# How a barrier loses both its ends

An electron leaving a metal for a narrow graphene ribbon can meet a stretch where its energy falls in the ribbon's forbidden gap. An electric field shortens this barrier. So does the electron's attraction to the charge it induces in the metal, which is strongest close to the surface.

To find where the barrier ends in a simple model, guess a distance and work out the attraction there. Then ask how far the field must act to supply the rest of the energy. That gives the next guess. A true edge returns itself, so it lies on the dashed diagonal.

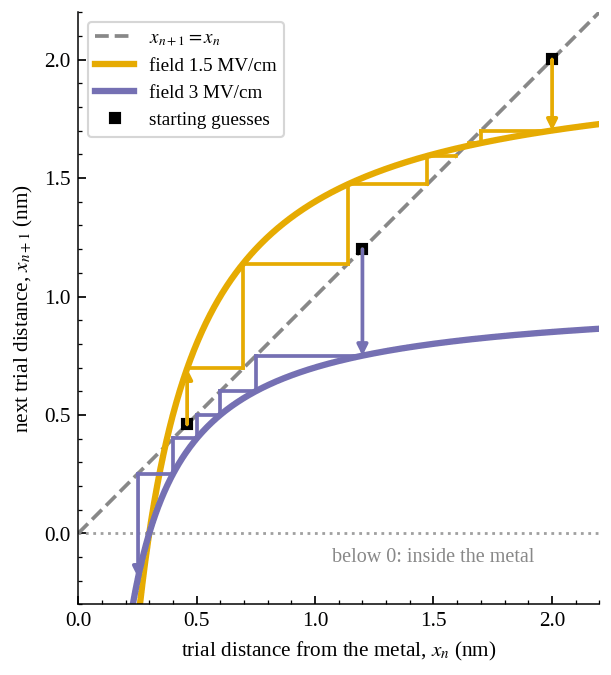

The yellow curve meets the diagonal twice. The crossings are the two ends of the barrier, and the horizontal distance between them is its thickness. The purple curve, for twice the field, has no crossing. Its staircase takes shorter steps where curve and diagonal nearly touch, then slips through and drops into the metal, having found no edge to settle on.

Why do the ends disappear together? Doubling the field halves the distance needed to supply a given energy, so it halves every height on the curve. As the field grows, the yellow arch sinks towards the diagonal and its two crossings close in on each other until they merge.

The figure even gives the field at which this happens. Lay a ruler through the origin and tilt it until it just rests on the yellow arch. It touches near 0.6 nm, at a height of about 1.0 nm. To bring that point down to the diagonal, the field must grow by a factor of 1.0/0.6, from 1.5 to about 2.5 MV/cm.

Without the attraction, each curve would be a horizontal line, and such a line always meets the diagonal. A stronger field alone would thin the barrier but never remove it. The bend makes removal possible.

The threshold is an estimate, since the attraction is treated roughly so close to the metal. Even above it, an electron can still be reflected, because it is a wave.